## Uniqueness of the entropy and its limits for six valleys

### The functional

Let $S(p_1,\dots,p_n)$ be continuous, let $f(n)=S(1/n,\dots,1/n)$ increase strictly, and let outcomes collected into groups of probability $P_g$ obey

$$S(\text{joint})=S(\text{groups})+\sum_g P_g\,S(\text{within }g).$$

Equal groups give $f(mn)=f(m)+f(n)$, so $f(1)=0$. For positive integers $r$ choose $s$ with $2^s\le n^r<2^{s+1}$. Monotonicity confines both $f(n)/f(2)$ and $\log_2 n$ to $[s/r,(s+1)/r]$, and $r\to\infty$ yields $f(n)=k\ln n$ with $k>0$.

Dividing $N$ equiprobable outcomes into groups of sizes $n_g$ gives $S(\text{groups})=k\ln N-k\sum_gP_g\ln n_g$, with $P_g=n_g/N$. Continuity extends this from rational to arbitrary probabilities:

$$S=-k\sum_i p_i\ln p_i .$$

The free constant carries the unit; we take $k=k_B$.

### Scaling variable

Model silicon by six equivalent conduction valleys, two along each cube axis, holding nondegenerate electrons in equilibrium. Apart from a common shift, strain moves the valleys on axis $j$ rigidly by $\Xi\varepsilon_{jj}$. In linear elasticity, a [001] stress $\sigma$, positive in compression, puts four valleys above the other two by

$$\Delta=\Xi(\varepsilon_{xx}-\varepsilon_{zz})=\frac{\Xi\sigma}{C_{11}-C_{12}}.$$

Stress and temperature enter the probabilities through one dimensionless ratio,

$$x=\frac{\Delta}{kT}=\frac{\sigma}{\sigma_0},\qquad \sigma_0=\frac{kT(C_{11}-C_{12})}{\Xi}.$$

With $Z=2+4e^{-x}$, the pair has probability $P=2/Z$ and the quartet $Q=1-P$. Grouping gives the valley entropy per electron,

$$\frac Sk=-P\ln P-Q\ln Q+P\ln2+Q\ln4=\ln Z+xQ .$$

### Limits and crossovers

Since $dP/dx=PQ$, we have $dS/dx=-kxPQ$. Integrating with $PQ=2/9+2x/27+O(x^2)$ gives the weak-stress limit; expanding in $e^{-|x|}$ gives the strong-stress, or low-temperature, limits:

$$\frac Sk=\begin{cases}\ln6-x^2/9-2x^3/81+O(x^4),&x\to0,\\ \ln2+2(1+x)e^{-x}+O(xe^{-2x}),&x\to+\infty,\\ \ln4+\tfrac12(1+|x|)e^{-|x|}+O(|x|e^{-2|x|}),&x\to-\infty.\end{cases}$$

Define the crossovers by the maxima of $-dS/d\ln|x|=kx^2PQ$. They satisfy $x\tanh[(x-\ln2)/2]=2$, with roots 2.65 and −2.23.

The scaled stress $x$ alone fixes the entropy $S/k$ and its logarithmic rate of decrease $x^2PQ$, both plotted below with the crossovers marked at the two maxima of the rate. From $\ln 6$ at zero stress the entropy falls toward $\ln 4$ in tension, where the quartet holds the electrons, and toward $\ln 2$ in compression, where the pair does. The larger drop in compression goes with the higher peak, at $x$ = 2.65.

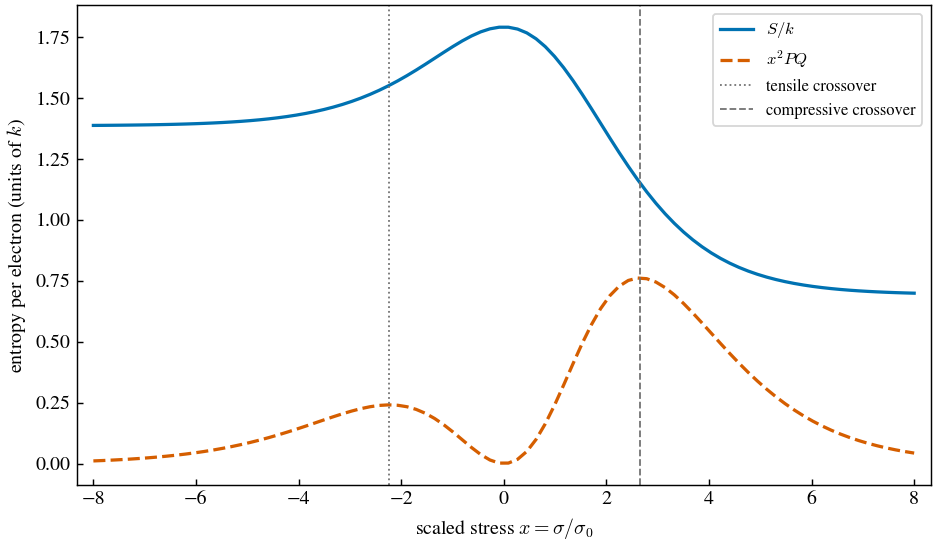

Take the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), an assumed $\Xi$ = 9 eV, and $T$ = 300 K. The model then has $\sigma_0$ = 0.292 GPa and crossovers at 0.775 GPa and −0.651 GPa. Each row below uses the limiting form of its regime.

| $\sigma$ (GPa) | $x$ | $P$ | $S/k$ | Limiting form |
|---|---|---|---|---|
| 0.1 | 0.342 | 0.413 | 1.778 | 1.778 |
| 1 | 3.42 | 0.939 | 0.9659 | 0.9816 |
| −1 | −3.42 | 0.0160 | 1.457 | 1.458 |

### Additivity in place of grouping

For independent systems $\sum_i p_i^q$ factorizes. The Rényi entropies

$$S_q=\frac{k}{1-q}\ln\sum_i p_i^q,\qquad q>0,\ q\ne1,$$

are therefore additive; they are also continuous and equal $k\ln n$ for uniform distributions. For the valleys, $S_q/k=[\ln Z(qx)-q\ln Z(x)]/(1-q)$. At fixed $x\neq0$,

$$\frac{S_q}{k}=\begin{cases}\ln6-q\,[\ln(Z/6)+2x/3]+O(q^2),&q\to0,\\ S/k-\tfrac12(q-1)x^2PQ+O((q-1)^2),&q\to1,\\ -\ln p_*-\dfrac{\ln(\nu p_*)}{q-1}+O(e^{-q|x|}/q),&q\to\infty,\end{cases}$$

where $p_*$ is the largest valley probability and $\nu$ its multiplicity. Under compression the pair overtakes the quartet in $\sum_i p_i^q$ at $q=(\ln2)/x$.

The middle line is the cumulant expansion of $\ln\langle e^{(q-1)\ln p}\rangle$, with variance $x^2PQ$ of $\ln p$. For the two groups that variance is $(x-\ln2)^2PQ$, so the grouping rule is violated by

$$\begin{aligned}G_q&=S_q-S_q(P,Q)-k(P\ln2+Q\ln4)\\&=-\tfrac k2(q-1)PQ\,(2x-\ln2)\ln2+O((q-1)^2).\end{aligned}$$

At 1 GPa the unexpanded expression gives $G_2/k$ = −0.0403, whereas $G_q$ vanishes at every stress as $q\to1$.